\section*{Working notes: a cohesive annulus between DMT and JKR adhesion}

I want the force that lifts a small elastic sphere off a flat when the attraction has a finite strength and a finite range. My premises are as follows. The sphere of radius $R$ is replaced near the contact by a paraboloid, both bodies respond as linear elastic, isotropic half-spaces, the surfaces are smooth and frictionless, and the contact is axisymmetric. Compressive pressure $p$ and compressive load $P$ count as positive. The elastic constants enter through
\begin{equation}
\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},\qquad K=\frac43E^* .
\end{equation}
The surfaces touch for $r<a$. In the annulus $a<r<c$ they attract each other with the constant stress $\sigma_0$, and beyond $c$ there is no traction. The attraction ends where the gap reaches $h_0$, so the work of adhesion per unit area is $W=\sigma_0h_0$.

\subsection*{Problem 1. From pressure to displacement}

Let $u(r)$ be the sum of the normal displacements of the two surfaces, each counted positive into its own body. I need $u$ and the load $P$ in terms of a single function of one variable, for any axisymmetric pressure $p(r)$ that vanishes outside some radius.

\paragraph{Solution.} Boussinesq's solution for a normal point load, summed over both bodies, gives
\begin{equation}
u(r)=\frac1{\pi E^*}\int_0^\infty r'p(r')\int_0^{2\pi}\frac{d\psi}{\sqrt{r^2+r'^2-2rr'\cos\psi}}\,dr' .
\end{equation}
Copson's identity rewrites the angular integral as
\begin{equation}
\int_0^{2\pi}\frac{d\psi}{\sqrt{r^2+r'^2-2rr'\cos\psi}}
=4\int_0^{\min(r,r')}\frac{dt}{\sqrt{r^2-t^2}\sqrt{r'^2-t^2}} .
\end{equation}
I exchange the order of integration. For a fixed $t<r$ the radius $r'$ then runs from $t$ to infinity, which suggests the definition
\begin{equation}
g(t)=\int_t^\infty\frac{r\,p(r)}{\sqrt{r^2-t^2}}\,dr ,
\end{equation}
and the displacement becomes
\begin{equation}
u(r)=\frac2\pi\int_0^r\frac{\theta(t)\,dt}{\sqrt{r^2-t^2}},\qquad \theta(t)=\frac{2g(t)}{E^*} .
\end{equation}
For the load I integrate $g$ over $t$ and use $\int_0^r dt/\sqrt{r^2-t^2}=\pi/2$:
\begin{equation}
\int_0^\infty g\,dt=\frac\pi2\int_0^\infty r\,p\,dr=\frac P4,
\qquad P=4\int_0^\infty g(t)\,dt .
\end{equation}
I also need the way back from $g$ to $p$. Abel inversion gives
\begin{equation}
p(r)=-\frac2\pi\int_r^\infty\frac{dg(t)}{\sqrt{t^2-r^2}} .
\end{equation}
If $g$ drops by $J$ at $t=a$, this integral contributes $2J/(\pi\sqrt{a^2-r^2})$ to the pressure just inside $a$. A bounded pressure therefore requires $g$ to be continuous at $a$.

\subsection*{Problem 2. The load with a cohesive annulus}

Let $\delta$ be the approach of the two bodies, measured from the position in which the undeformed surfaces touch at one point. I want $\delta$ and $P$ as functions of $a$ and $c$.

\paragraph{Solution.} The gap is
\begin{equation}
h(r)=\frac{r^2}{2R}-\delta+u(r).
\end{equation}
It vanishes for $r<a$, so there $u=\delta-r^2/(2R)$. The function $\theta=\delta-t^2/R$ reproduces this displacement, because $\int_0^r t^2\,dt/\sqrt{r^2-t^2}=\pi r^2/4$. Outside the contact I know the pressure instead of the displacement, and the definition of $g$ can be evaluated directly with $p=-\sigma_0$ up to $c$. Together,
\begin{equation}
g(t)=\begin{cases}\dfrac{E^*}2\left(\delta-\dfrac{t^2}R\right),&t<a,\\[2mm]
-\sigma_0\sqrt{c^2-t^2},&a<t<c,\\[1mm] 0,&t>c.\end{cases}
\end{equation}
Continuity at $t=a$ fixes the approach. With $s=\sqrt{c^2-a^2}$,
\begin{equation}
\delta=\frac{a^2}R-\frac{2\sigma_0s}{E^*} .
\end{equation}
The load is four times the integral of $g$. I write $\phi=\arccos(a/c)$ and use $\int_a^c\sqrt{c^2-t^2}\,dt=\frac12(c^2\phi-as)$:
\begin{equation}
P=2E^*\left(\delta a-\frac{a^3}{3R}\right)-2\sigma_0(c^2\phi-as).
\end{equation}
Inserting $\delta$ turns the first term into $4E^*a^3/(3R)-4\sigma_0as$, and therefore
\begin{equation}
P=\frac{4E^*a^3}{3R}-2\sigma_0\left(as+c^2\phi\right).
\end{equation}
The first term is the Hertz load at the same contact radius. The second is the tension that the annulus adds, both through its own pull and through the change of pressure it causes inside the contact.

\subsection*{Problem 3. The condition that fixes the annulus}

The load still contains two radii. I need the relation between $a$ and $c$ that follows from $h(c)=h_0$.

\paragraph{Solution.} I evaluate $u(c)$ with the two pieces of $\theta$. The outer piece contributes
\begin{equation}
-\frac{2\sigma_0}{E^*}\int_a^c\frac{\sqrt{c^2-t^2}}{\sqrt{c^2-t^2}}\,dt=-\frac{2\sigma_0}{E^*}(c-a).
\end{equation}
For the inner piece, $\arcsin(a/c)=\pi/2-\phi$ gives
\begin{equation}
\int_0^a\frac{\delta-t^2/R}{\sqrt{c^2-t^2}}\,dt
=\left(\delta-\frac{c^2}{2R}\right)\left(\frac\pi2-\phi\right)+\frac{as}{2R} .
\end{equation}
When I multiply by $2/\pi$ and add $c^2/(2R)-\delta$, the parts without $\phi$ in the first bracket cancel:
\begin{equation}
h(c)=\frac2\pi\left[\left(\frac{c^2}{2R}-\delta\right)\phi+\frac{as}{2R}-\frac{2\sigma_0}{E^*}(c-a)\right].
\end{equation}
Now I insert $\delta$ from Problem 2 and set $h(c)=h_0=W/\sigma_0$:
\begin{equation}
\frac W{\sigma_0}=\frac{(c^2-2a^2)\phi+as}{\pi R}+\frac{4\sigma_0}{\pi E^*}\left(s\phi-c+a\right).
\end{equation}
The first term on the right is the gap that a Hertz contact of the same radius would have at $c$. The second term is the change of this gap caused by the cohesive stress.

\subsection*{Problem 4. One parameter and a closed parametric curve}

I want to remove all dimensions and solve the gap condition explicitly, so that the whole equilibrium curve is traced by one running variable.

\paragraph{Solution.} I measure the contact radius in units of $\ell$ and the load in units of $\pi WR$:
\begin{equation}
\ell=\left(\frac{\pi WR^2}K\right)^{1/3},\quad \alpha=\frac a\ell,\quad \Pi=\frac P{\pi WR},\quad
\lambda=2\sigma_0\left(\frac R{\pi WK^2}\right)^{1/3}.
\end{equation}
With $c=a\sec\phi$ and $s=a\tan\phi$ the geometry sits in three functions of $\phi$:
\begin{align}
S(\phi)&=\tan\phi+\phi\sec^2\phi,\\
A(\phi)&=S(\phi)-2\phi,\\
B(\phi)&=\phi\tan\phi-\sec\phi+1 .
\end{align}
The prefactors follow from $2\sigma_0a^2/(\pi WR)=\lambda\alpha^2$ and $4\sigma_0^2a/(\pi E^*W)=\frac43\lambda^2\alpha$. The load and the gap condition become
\begin{align}
\Pi&=\alpha^3-\lambda\alpha^2S(\phi),\\
1&=\frac\lambda2\alpha^2A(\phi)+\frac43\lambda^2\alpha B(\phi).
\end{align}
These are the Maugis--Dugdale equations, and $\lambda$ is their one parameter. The second is quadratic in $\alpha$, and its positive root is
\begin{equation}
\alpha(\phi)=\frac2{\beta+\sqrt{\beta^2+2\lambda A(\phi)}},\qquad \beta=\frac43\lambda^2B(\phi).
\end{equation}
To see that each contact radius occurs once, I check that $A$ and $B$ increase. First, $A'=2\tan^2\phi+2\phi\sec^2\phi\tan\phi>0$. Second,
\begin{equation}
B(\phi)=\sec\phi\int_0^\phi x\cos x\,dx ,
\end{equation}
a product of two positive increasing factors on $0<\phi<\pi/2$. Hence $\alpha$ falls steadily from infinity to zero as $\phi$ runs from $0$ to $\pi/2$.

Under a prescribed load a contact equilibrium exists if $\Pi$ lies on this curve. I define the pull-off force as the largest tension on it, with the end point $\alpha\to0$ included:
\begin{equation}
F=\pi WR\,f(\lambda),\qquad f(\lambda)=-\min_\phi\Pi(\phi).
\end{equation}

\subsection*{Problem 5. The limit of small $\lambda$}

I want to show that $f\to2$ as $\lambda\to0$, with bounds on both sides.

\paragraph{Solution.} The gap condition lets me eliminate $S$. Since $S=A+2\phi$,
\begin{equation}
\lambda\alpha^2S=2+2\lambda\alpha^2\phi-\frac83\lambda^2\alpha B ,
\end{equation}
and the load takes the form
\begin{equation}
\Pi=\alpha^3-2-2\lambda\alpha^2\phi+\frac83\lambda^2\alpha B .
\end{equation}
At a fixed $\alpha$ and $\lambda\to0$ the last two terms vanish: $\phi$ is below $\pi/2$, and $\alpha B\le\frac\pi2c/\ell$, while the gap condition keeps $c/\ell$ from growing faster than $\lambda^{-1/2}$. What remains is the DMT curve $\Pi=\alpha^3-2$, a Hertz load shifted by the constant tension $2\pi WR$.

For the minimum I need bounds that hold for every $\alpha$. Because $B\ge0$ and $\phi<\pi/2$,
\begin{equation}
\Pi\ge-2+\alpha^3-\pi\lambda\alpha^2\ge-2-\frac{4\pi^3}{27}\lambda^3 ,
\end{equation}
where the last step takes the minimum over $\alpha$, at $\alpha=2\pi\lambda/3$.

The other bound comes from the end point $\alpha\to0$. There $\phi\to\pi/2$, the annulus becomes a disk of reduced radius $\kappa=c/\ell$, and $\alpha B\to(\pi/2-1)\kappa$. The gap condition reads
\begin{equation}
1=\frac{\pi\lambda}4\kappa^2+\frac43\lambda^2\left(\frac\pi2-1\right)\kappa ,
\end{equation}
so $\kappa\le2/\sqrt{\pi\lambda}$. Putting this into $\Pi$ at the end point and combining both bounds, I get
\begin{equation}
2-\frac{8(\pi-2)}{3\sqrt\pi}\lambda^{3/2}\le f(\lambda)\le2+\frac{4\pi^3}{27}\lambda^3 .
\end{equation}
Both sides tend to 2, and the pull-off force tends to $2\pi WR$.

\subsection*{Problem 6. The limit of large $\lambda$}

Now I want $f\to3/2$ as $\lambda\to\infty$. At fixed $W$, $R$ and $K$ this means a strong attraction of short range.

\paragraph{Solution.} In the integral for $B$ the cosine is at least $\cos\phi$, so $B\ge\phi^2/2$. The gap condition then gives
\begin{equation}
\frac23\lambda^2\alpha\phi^2\le1,\qquad \phi\le\frac1\lambda\sqrt{\frac3{2\alpha}} .
\end{equation}
On any closed interval of positive $\alpha$ the angle therefore goes to zero uniformly, and I can expand:
\begin{equation}
S=2\phi+O(\phi^3),\qquad A=\frac43\phi^3+O(\phi^5),\qquad B=\frac12\phi^2+O(\phi^4).
\end{equation}
With $q=\lambda\phi$ the $A$ term of the gap condition is of order $\lambda^{-2}$, and the $B$ term gives $\frac23\alpha q^2\to1$. The load tends to $\alpha^3-2\alpha^2q$, which is
\begin{equation}
\Pi=\alpha^3-\sqrt{6\alpha^3}.
\end{equation}
This is the JKR curve. In the variable $y=\alpha^{3/2}$ it is the parabola $y^2-\sqrt6\,y$, with its minimum $-3/2$ at $y=\sqrt6/2$, that is, at $\alpha^3=3/2$.

I still have to exclude a deeper minimum outside the interval. The tension term can be written as
\begin{equation}
\lambda\alpha^2S=\lambda\left(\frac c\ell\right)^2(\phi+\sin\phi\cos\phi).
\end{equation}
If $\phi\le\pi/3$, then $c\le2a$ and the last bracket is at most $2\phi$. The tension term is then at most $8\lambda\alpha^2\phi\le8\sqrt{3/2}\,\alpha^{3/2}$. If $\phi>\pi/3$, then $B\cos\phi=\phi\sin\phi+\cos\phi-1>2/5$, so the gap condition gives $c/\ell<2/\lambda^2$, and the tension term is below $2\pi/\lambda^3$. In both cases
\begin{equation}
\Pi\ge\alpha^3-8\sqrt{\frac32}\,\alpha^{3/2}-\frac{2\pi}{\lambda^3} .
\end{equation}
For small enough $\alpha$ the middle term is below 1 in magnitude, and for large enough $\alpha$ the cube exceeds it. Neither region can reach $-3/2$ when $\lambda$ is large. The minimum stays in a fixed closed interval, where the convergence is uniform, and $f\to3/2$. The pull-off force tends to $\frac32\pi WR$.

Between the limits I minimise $\Pi(\phi)$ numerically:

\begin{center}
\begin{tabular}{cc}
$\lambda$ & $f=F/(\pi WR)$\\ \hline
0.01 & 1.9983\\
0.1 & 1.9506\\
1 & 1.6007\\
10 & 1.5016\\
100 & 1.5000
\end{tabular}
\end{center}

The tabulated factor falls from each row to the next.

The pull-off factor $f=F/(\pi WR)$ is plotted against $\lambda$, the only parameter on which it depends, together with the DMT limit 2 and the JKR limit $3/2$. Most of the descent from one limit to the other takes place between $\lambda=0.1$ and $\lambda=1$.

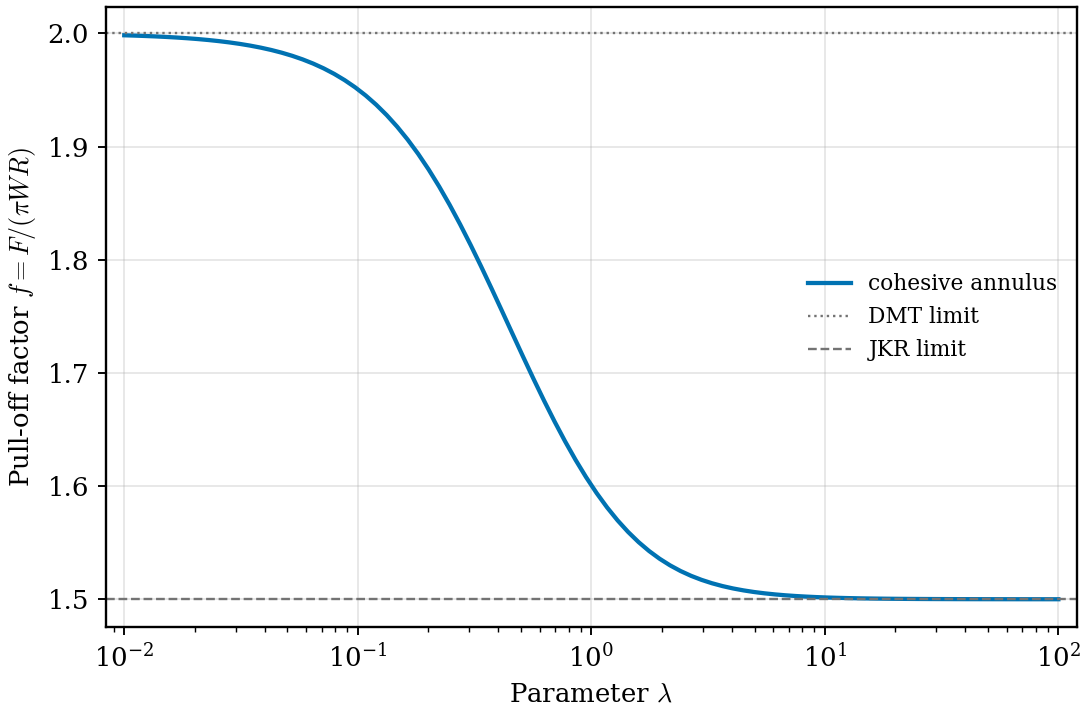

\subsection*{Problem 7. A polymer particle on quartz}

A polymer sphere with a diameter of 1000 nm rests on quartz. I want its pull-off force, its contact radius at zero load, and the effect of the substrate stiffness and of the attraction range on the force.

\paragraph{Solution.} For the particle I assume a Young modulus of 3 GPa and a Poisson ratio of 0.35. For the interface I assume $W=0.05$ J/m$^2$ and $h_0=0.4$ nm. The results below are therefore those of a model particle.

For quartz I take the compiled stiffnesses of Xie 2023 at 298 K: $C_{11}=86.79$, $C_{12}=6.986$, $C_{13}=11.75$, $C_{33}=105.49$ and $C_{44}=58.32$ GPa. My half-space is isotropic, so I replace the crystal by an isotropic solid with the same two invariants $C_{iijj}$ and $C_{ijij}$ (Voigt average). The constant $C_{14}$ does not enter them:
\begin{align}
9K_q&=2C_{11}+C_{33}+2C_{12}+4C_{13},\\
3K_q+10G_q&=2C_{11}+C_{33}+4C_{44}+(C_{11}-C_{12}).
\end{align}
This gives a bulk modulus $K_q=37.8$ GPa and a shear modulus $G_q=47.9$ GPa. The combination needed for the contact is
\begin{equation}
\frac{E_q}{1-\nu_q^2}=\frac{4G_q(3K_q+G_q)}{3K_q+4G_q}=101\ \mathrm{GPa}.
\end{equation}
With the particle included, $E^*=3.31$ GPa and $K=4.41$ GPa.

The cohesive stress is $\sigma_0=W/h_0=125$ MPa, the length unit is $\ell=20.7$ nm, and
\begin{equation}
\lambda=1.37.
\end{equation}
Minimising $\Pi(\phi)$ at this $\lambda$ gives $f=1.564$, and hence
\begin{equation}
F=\pi WR\,f=123\ \mathrm{nN}.
\end{equation}
The two limiting formulas would give 118 nN ($\frac32\pi WR$) and 157 nN ($2\pi WR$), and the model force lies between them. At pull-off the contact radius is 20.4 nm and the annulus reaches out to 26.1 nm.

At zero load I solve $\Pi(\phi)=0$ and find $a=35.0$ nm and $c=40.1$ nm. The ratio $c/R=0.0802$ is below $1/5$, which supports the paraboloid as a description of the sphere in this region.

To test the isotropic replacement of quartz, I make the substrate rigid. Then $E^*$ is that of the particle alone, $\lambda$ becomes 1.34, and the force becomes 123.0 nN, against 122.9 nN before. The difference is below one percent, so in this model the force depends weakly on the stiffness chosen for the substrate.

The assumed range matters more. I keep $W$ fixed and change $h_0$, which changes $\sigma_0=W/h_0$ and with it $\lambda$:

\begin{center}
\begin{tabular}{ccc}
$h_0$ (nm) & $\lambda$ & $F$ (nN)\\ \hline
0.200 & 2.74 & 119\\
0.4 & 1.37 & 123\\
0.800 & 0.684 & 130
\end{tabular}
\end{center}

At equal work of adhesion, the longer range in this table gives the larger pull-off force: a wider gap range lowers $\lambda$ and moves the particle from the JKR side towards the DMT side.